# Thermophoretic force on a small particle above a cooled wafer chuck

## Result

A sphere of radius $a$, at rest in a monatomic gas whose mean free path $\lambda$ is much larger than $a$, feels the force

$$\mathbf F=\frac{32}{15}\frac{a^2}{v_{\rm th}}\,\mathbf q=-\frac{32}{15}\frac{a^2}{v_{\rm th}}\,\kappa\nabla T,\qquad v_{\rm th}=\sqrt{\frac{8k_BT}{\pi m}}.\tag{1}$$

Here $m$ is the atomic mass, $T$ the local gas temperature, $\kappa$ the translational thermal conductivity and $\mathbf q=-\kappa\nabla T$ the heat flux. The force points from hot to cold. It is independent of pressure while continuum conduction between fixed wall temperatures sets the gradient.

The premises are these:

- The gas is ideal, with number density $n$ and pressure $p=nk_BT$, and has no mean flow.
- Its velocity distribution is the first-order Chapman–Enskog distribution with one Sonine polynomial, and $|\mathbf q|\ll pv_{\rm th}$.
- The sphere lies many mean free paths from the walls, and arriving atoms have the undisturbed distribution.
- The sphere has a uniform surface temperature. A fixed fraction of the atoms is re-emitted diffusely at that temperature, and the rest are reflected specularly.

## Question

A polymer sphere of diameter 500 nm and assumed density 1000 kg/m³ is at a height $z$ = 3 mm above a horizontal chuck at $T_c$ = 260 K. A parallel plate at height $L$ = 30 mm is held at $T_u$ = 320 K. The gap contains helium at 200 Pa, modelled as hard spheres of mass 4.0026 amu and assumed diameter $d$ = 0.22 nm. All computed values belong to this model. The gas contains no heat sources and takes the temperature of each plate at its surface. The $z$ axis points upward, so $F_z<0$ is a force toward the chuck.

How does $F_z$ respond to each of these changes, made one at a time?

1. The pressure is halved.
2. The particle radius is doubled.
3. Helium is replaced by argon, modelled with mass $m'$ = 39.95 amu and assumed diameter $d'$ = 0.36 nm.
4. The gap is halved at fixed $z$.
5. The chuck is cooled to 200 K, which doubles $\Delta T=T_u-T_c$.
6. The chuck is heated to 380 K, which reverses $\Delta T$.

**Answer.** The force is unchanged by change 1, quadrupled by change 2 and reduced to 0.373 of its value by change 3. It grows by slightly less than a factor of two in change 4 and by more than two in change 5. In change 6 it reverses and weakens.

## Proof of the force law

Let $\mathbf c$ be the atomic velocity, $w=\sqrt{2k_BT/m}$ and $\boldsymbol\xi=\mathbf c/w$. The distribution is

$$f=\frac{n\,e^{-\xi^2}}{\pi^{3/2}w^3}\left[1+\frac45\,\frac{\mathbf q\cdot\boldsymbol\xi}{pw}\left(\xi^2-\frac52\right)\right].\tag{2}$$

Its vector moments follow from $nmw^2=2p$, the angular integral $\int(\mathbf q\cdot\hat{\boldsymbol\xi})\,\hat{\boldsymbol\xi}\,d\Omega=\tfrac{4\pi}{3}\mathbf q$ and the radial integrals

$$J_k=\int_0^\infty\xi^k\left(\xi^2-\frac52\right)e^{-\xi^2}d\xi=\frac{k-4}{4}\,\Gamma\!\left(\frac{k+1}{2}\right).$$

Thus $J_4=0$, $J_5=1/2$ and $J_6=15\sqrt\pi/16$. The mean flow is proportional to $J_4$ and vanishes. The energy flux is $16J_6\,\mathbf q/(15\sqrt\pi)=\mathbf q$, as required.

**Arriving atoms.** Atoms in the velocity element $d^3c$ strike the sphere at the rate $\pi a^2cf\,d^3c$, each bringing momentum $m\mathbf c$. The Maxwellian part of (2) cancels by symmetry, leaving

$$\mathbf F_{\rm in}=\pi a^2m\int c\,\mathbf c\,f\,d^3c=\frac{32\sqrt\pi}{15}\,J_5\,\frac{a^2}{w}\,\mathbf q.$$

With $J_5=1/2$ and $w=\sqrt\pi\,v_{\rm th}/2$ this equals (1). It remains to show that the departing atoms carry no net momentum.

**Specular reflection.** An atom with impact parameter $b$ is deflected through an angle $\chi$ with $\cos\chi=2b^2/a^2-1$. For each incident direction the outgoing longitudinal momentum is proportional to $\int_0^a\cos\chi\;2\pi b\,db=0$. The transverse momentum cancels by symmetry.

**Diffuse re-emission.** A surface element with inward normal $\mathbf e$ receives the particle flux $nv_{\rm th}/4$ plus a term proportional to $J_4\,\mathbf q\cdot\mathbf e$, which is zero. Every element therefore re-emits the same flux at the same temperature. The recoil is a uniform pressure with no resultant, so (1) holds for any diffuse fraction.

## Force in the gap

For hard spheres, the mean free path and the Chapman–Enskog conductivity at the order of (2) are

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p},\qquad\kappa=\frac{75}{64}\frac{k_B}{d^2}\sqrt{\frac{k_BT}{\pi m}}.\tag{3}$$

Inserting $\kappa$ into (1) gives

$$F_z=-\frac{5}{4\sqrt2}\left(\frac ad\right)^2k_B\frac{dT}{dz}.\tag{4}$$

In steady conduction $q_z$ is the same at every height. Since $\kappa\propto\sqrt T$, the quantity $T^{3/2}$ is linear in $z$. With $\theta=T_c/T_u$,

$$T=T_u\left[\theta^{3/2}+\left(1-\theta^{3/2}\right)\frac zL\right]^{2/3},\qquad\frac{dT}{dz}=\frac{2T_u}{3L}\left(1-\theta^{3/2}\right)\sqrt{\frac{T_u}{T}}.\tag{5}$$

Expansion in $\varepsilon=\Delta T/T_u=1-\theta$ gives

$$\frac{dT}{dz}=\frac{\Delta T}{L}\left[1+\frac{\varepsilon}{4}\left(1-\frac{2z}{L}\right)+O(\varepsilon^2)\right].\tag{6}$$

Define the thermophoretic drift $\mathbf u$ as the velocity at which gas drag balances (1). For $u\ll v_{\rm th}$ and fully diffuse re-emission at the gas temperature, Epstein's free-molecular drag law gives the force $-\tfrac{4\pi}{3}(1+\pi/8)\,a^2nmv_{\rm th}\mathbf u$. With $nmv_{\rm th}^2=8p/\pi$, the balance yields

$$\mathbf u=\frac{\mathbf q}{5(1+\pi/8)\,p}.\tag{7}$$

## Predictions by reasoning

1. **Half the pressure.** Neither $\kappa$ nor the profile (5) contains $p$, so $\mathbf q$ is unchanged. Half as many atoms strike the sphere, but the relative anisotropy in (2) doubles. The force stays the same and the drift doubles.

2. **Twice the radius.** The cross section, and with it the force, grows fourfold. The weight grows eightfold, so the ratio of force to weight halves. The drift (7) is unchanged.

3. **Argon.** The profile (5) contains no gas property and is unchanged. The heat flux scales as $m^{-1/2}d^{-2}$, but the factor $1/v_{\rm th}$ in (1) cancels the mass. The force is multiplied by $(d/d')^2$, and the drift by the smaller factor $(d/d')^2\sqrt{m/m'}$.

4. **Half the gap.** The heat flux doubles. The particle is now at a larger $z/L$, in warmer gas with a larger $v_{\rm th}$, so the force grows by less than a factor of two.

5. **Colder chuck.** The heat flux grows by less than a factor of two, because the added temperature interval has a lower conductivity. The gradient, however, is steepest where the gas is coldest. At the particle's height, $z/L$ = 0.10, the bracket in (6) increases with $\varepsilon$ to first order, so the force should more than double.

6. **Heated chuck.** The gradient changes sign and the force points upward. The particle now lies in the warmer half of the gap, where the bracket in (6) is below one. The force should be weaker than before, although the magnitude of the heat flux is larger.

The predictions for changes 5 and 6 rest on how the local gradient, which sets the force through (4), departs from $\Delta T/L$. The figure shows the full gradient (5) divided by $\Delta T/L$ across the gap for $T_c$ = 200, 260 and 380 K at fixed $T_u$ = 320 K; in each case it is steepest at the colder plate. At the particle this ratio rises from 1.04 to 1.10 for the colder chuck and falls to 0.967 for the heated one, so the force more than doubles in the first case and weakens in the second.

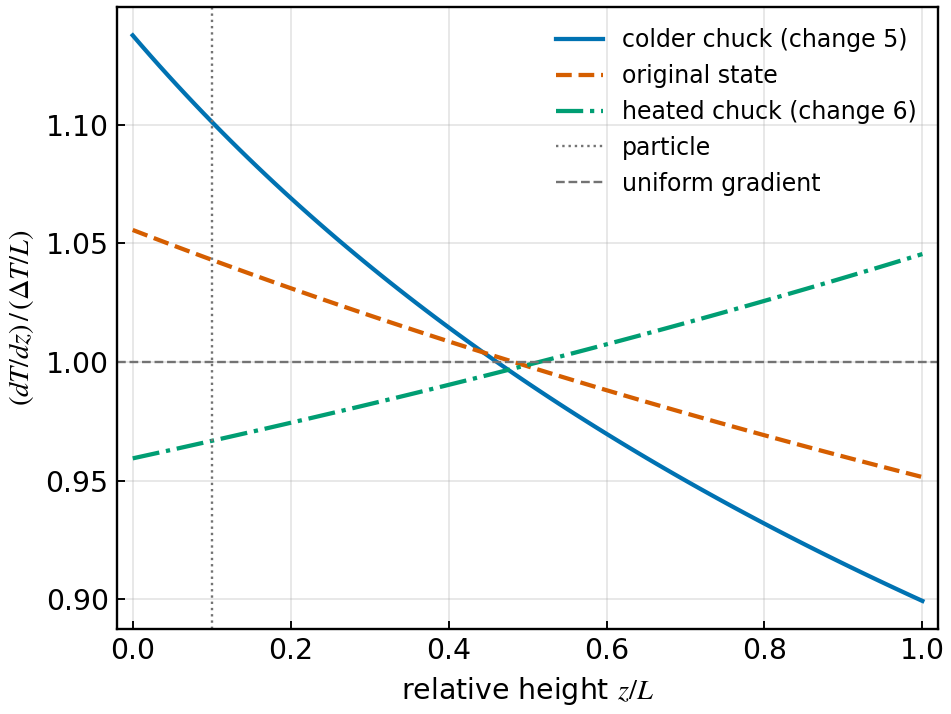

## Calculation

In the original state, (5) gives $T$ = 266 K and $dT/dz$ = 2.09 K/mm at the particle. There $\kappa$ = 0.140 W/(m K) and $v_{\rm th}$ = 1190 m/s. Equation (1) gives the vertical force $F_0$ = −3.29 × 10⁻¹⁴ N. With a gravitational acceleration of 9.81 m/s², its magnitude is 51.2 times the particle's weight $W$. The drift is $u_0$ = −0.210 m/s.

The predicted ratios below use (4) with the two written terms of (6). The calculated columns use (1), (3), (5) and (7).

| Change | Predicted $F_z/F_0$ | Calculated $F_z/F_0$ | $F_z$ (N) | $u_z/u_0$ |
|---|---|---|---|---|
| 1. Half the pressure | 1 | 1 | −3.29 × 10⁻¹⁴ | 2 |
| 2. Twice the radius | 4 | 4 | −1.31 × 10⁻¹³ | 1 |
| 3. Argon | 0.373 | 0.373 | −1.23 × 10⁻¹⁴ | 0.118 |
| 4. Half the gap | 1.98 | 1.98 | −6.50 × 10⁻¹⁴ | 2 |
| 5. Colder chuck | 2.07 | 2.11 | −6.94 × 10⁻¹⁴ | 1.89 |
| 6. Heated chuck | −0.928 | −0.927 | 3.05 × 10⁻¹⁴ | −1.10 |

For changes 2 to 6 the pressure is fixed, so the last column is also the ratio of heat fluxes. Over all seven states, the largest values of $a/\lambda$, $\lambda/z$ and $|\mathbf q|/(pv_{\rm th})$ at the particle are 0.0078, 0.057 and 0.0026. Each is below a tenth, consistent with the premises.

Since the force reverses with $\Delta T$, there is a chuck temperature at which it equals the weight and opposes it. Equation (4) with the leading term of (6) places this temperature at

$$T_c-T_u=\frac{4\sqrt2}{5}\left(\frac da\right)^2\frac{WL}{k_B},$$

which is 1.222 K. Solving $F_z=W$ with the full gradient (5) gives 1.223 K.